\paragraph{Beside the question.}
A transverse acoustic phonon of frequency 10 GHz travels through a germanium-like solid at 20 K. Which way, and how far, does its damping move when one changes the temperature, the frequency, the shear modulus or the density?

The notes below are set beside this short answer: ``T + L $\to$ L is allowed. For $\omega\tau_{th}\gg1$ and a coupling constant $\gamma$ to thermal phonons, the rate is
\begin{equation}
\frac1\tau\sim\frac{\gamma^2\,\omega\,(k_BT)^4}{\rho\,\hbar^3v^5}.
\end{equation}
Changes of the solid are compared at fixed frequency.'' Here T and L denote a transverse and a longitudinal phonon, $\omega$ is the angular frequency of the transverse phonon, $\tau_{th}$ the lifetime of a thermal phonon, $\rho$ the density and $v$ a sound velocity. The notes derive this short formula and determine its $\gamma$, its $v^5$ and its prefactor.

The model is an isotropic elastic continuum with linear dispersion. Its longitudinal and shear moduli are set equal to the compiled germanium values $C_{11}=129$ GPa and $C_{44}=67$ GPa (Råsander 2015). Its density, 5.3 g/cm$^3$, is assumed. Hence $v_L=\sqrt{C_{11}/\rho}$, $v_T=\sqrt{C_{44}/\rho}$, and the ratio
\begin{equation}
c=\frac{v_T}{v_L}=\sqrt{\frac{C_{44}}{C_{11}}}=0.721
\end{equation}
does not contain the density. All rates below are the model's.

\paragraph{Beside ``T + L $\to$ L is allowed''.}
The transverse phonon has wavevector $\mathbf q$ and frequency $\omega=v_Tq$. It is absorbed by a thermal longitudinal phonon $\mathbf k$ with $\Omega_k=v_Lk$. Let $\mu=\cos\theta$ be the cosine of the angle between $\mathbf q$ and $\mathbf k$. Squaring $v_L|\mathbf k+\mathbf q|=v_Lk+v_Tq$ gives
\begin{equation}
\mu=c-\frac{(1-c^2)\,q}{2k}.
\end{equation}
For $q\ll k$ this becomes $\mu=c$, which is a real angle because $v_T<v_L$.

\paragraph{Beside ``$\omega\tau_{th}\gg1$''.}
At angle $\theta$ the energy mismatch is $\hbar\omega(1-\mu/c)$. A thermal phonon of lifetime $\tau_{th}$ has an energy width of order $\hbar/\tau_{th}$, so $\mu$ is fixed to within about $c/(\omega\tau_{th})$. With an assumed $\tau_{th}=1$ ns, $\omega\tau_{th}=62.8$, and a delta function may stand for the energy condition.

\paragraph{Beside the coupling constant $\gamma$.}
Measure positions in the undeformed solid. A rigid rotation then leaves $\Omega_k$ unchanged at fixed $\mathbf k$, and the symmetric strain $\varepsilon$ does the coupling. A shear wave has no trace of strain, so to first order isotropy leaves the form
\begin{equation}
\frac{\delta\Omega_k}{\Omega_k}=-g\,\hat{\mathbf k}\cdot\varepsilon\cdot\hat{\mathbf k}
=-g\,S\,\sin\theta\cos\theta\cos\varphi ,
\end{equation}
where $S$ is the displacement gradient along $\mathbf q$, and $\varphi$ is the azimuth of $\mathbf k$ from the polarisation. The constant $g=2$ is assumed and kept fixed throughout. The $\gamma^2$ of the short formula is the azimuthal mean square at the allowed angle,
\begin{equation}
\gamma^2=\tfrac12\,g^2c^2(1-c^2),
\end{equation}
so $\gamma$ itself depends on the velocity ratio.

\paragraph{Beside ``the rate is''.}
Let $n$ be the occupation of the transverse mode and $N,N'$ the equilibrium occupations of $\mathbf k$ and $\mathbf k+\mathbf q$. Absorption minus the reverse process carries the factor
\begin{equation}
nN(1+N')-(1+n)N'(1+N)=(N-N')(n-n_0),
\end{equation}
with $n_0$ the Bose occupation at $\omega$. Thus $1/\tau$, defined as the decay rate of $n-n_0$, contains a difference of occupations:
\begin{equation}
\frac1\tau=\frac{2\pi}{\hbar}\sum_{\mathbf k}|M|^2(N-N')\,\delta\!\left[\hbar\omega\left(1-\frac{\mu}{c}\right)\right].
\end{equation}
Quantising $S$ in a volume $V$ gives
\begin{equation}
|M|^2=g^2\hbar^2\Omega_k^2\,\mu^2(1-\mu^2)\cos^2\varphi\;\frac{\hbar q^2}{2\rho V\omega}.
\end{equation}

\paragraph{Beside the fourth power of $T$.}
Put $x=\hbar v_Lk/k_BT$. For $\hbar\omega\ll k_BT$,
\begin{equation}
N-N'=\frac{\hbar\omega}{k_BT}\,\frac{e^x}{(e^x-1)^2}.
\end{equation}
The mode density gives $k^2\,dk$ and $|M|^2$ gives $k^2$, together five powers of $T$. The occupation difference removes one. The remaining integral is
\begin{equation}
\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx=\frac{4\pi^4}{15}.
\end{equation}
The azimuth contributes $\pi$ and the delta function $c/(\hbar\omega)$, so that
\begin{equation}
\frac1\tau=\frac{\pi^3}{30}\,g^2c(1-c^2)\,\frac{\omega\,(k_BT)^4}{\rho\,\hbar^3v_L^5}
=\frac{\pi^3}{15}\,\frac{\gamma^2\,\omega\,(k_BT)^4}{\rho\,\hbar^3v_Tv_L^4}.
\end{equation}
The ``$v^5$'' of the short formula is therefore $v_Tv_L^4$. In the model, $1/\tau=28.8$ per millisecond.

\paragraph{Beside ``thermal phonons''.}
The integrand peaks where $x=4\tanh(x/2)$, at $x=3.83$. There $k/q=115$, and the angular correction $(1-c^2)q/(2k)$ is 0.0021. The other ratio used is $\hbar\omega/k_BT=0.024$.

\paragraph{Four changes, by reasoning.}
One quantity changes at a time, and the premises above are taken to hold after each change. Frequency is held fixed unless stated otherwise.

\emph{Warmer.} The damping rises as $T^4$. A finite step therefore gives more than four times its own relative size.

\emph{Higher frequency.} The damping rises in proportion to $\omega$. The loss per cycle, set by $1/(\omega\tau)$, stays the same.

\emph{Stiffer in shear.} A larger $v_T$ turns the allowed $\mathbf k$ towards $\mathbf q$. The angular coupling $\mu^2(1-\mu^2)$ peaks at $\mu^2=1/2$. The model has $c^2=0.519$, already beyond the peak, so the coupling falls. At fixed frequency $q=\omega/v_T$ falls as well. Both effects lower the damping.

\emph{Denser.} The explicit $1/\rho$ lowers the damping, but $v_L^{-5}$ raises it as $\rho^{5/2}$ at fixed moduli. The ratio $c$ does not move. The net power is $\rho^{3/2}$, so the denser solid damps more.

\paragraph{The same changes, by calculation.}
From 20 K to 24 K the rate is multiplied by
\begin{equation}
\left(\frac{T_2}{T_1}\right)^4=2.07.
\end{equation}
From 10 GHz to 20 GHz it is multiplied by 2.0.

For the shear modulus, differentiation at fixed frequency gives
\begin{equation}
\frac{\partial\ln(1/\tau)}{\partial\ln C_{44}}=\frac{1-3c^2}{2(1-c^2)}=-0.581.
\end{equation}
A rise of 10\% in $C_{44}$, inserted in the full formula, lowers the rate by 6.45\%. A rise of 10\% in density increases it by 15.4\%.

\paragraph{Beside ``at fixed frequency''.}
If the wavevector is held instead, $\omega=v_Tq$ moves with the shear modulus. The rate then varies as $c^2(1-c^2)$, and
\begin{equation}
\left.\frac{\partial\ln(1/\tau)}{\partial\ln C_{44}}\right|_q=\frac{1-2c^2}{1-c^2}=-0.0806.
\end{equation}
The same 10\% stiffening now lowers the rate by 1.89\%. The slope alone would give 0.806\%. More than half of the fall comes from curvature, because the model sits close to the maximum at $c^2=1/2$.

At the model's shear modulus the fixed-frequency curve is clearly falling, while the fixed-wavevector curve is almost flat. Both show the rate against $C_{44}$, divided by its value at 67 GPa, with $C_{11}=129$ GPa, $\rho$, $T$ and $g$ held fixed, and with either $\omega$ or $q$ kept at its value in the model. The maximum lies at 43.0 GPa for fixed frequency and at 64.5 GPa for fixed wavevector.

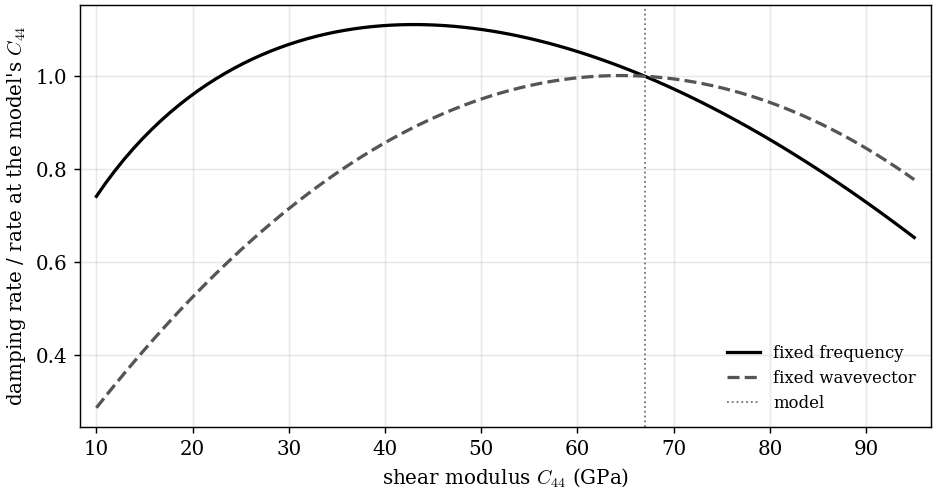

For density at fixed wavevector, $\omega$ falls as $\rho^{-1/2}$. The power $3/2$ becomes 1, and the 10\% rise in density increases the rate by 10\%. The signs of both responses survive the change of held variable; their sizes do not.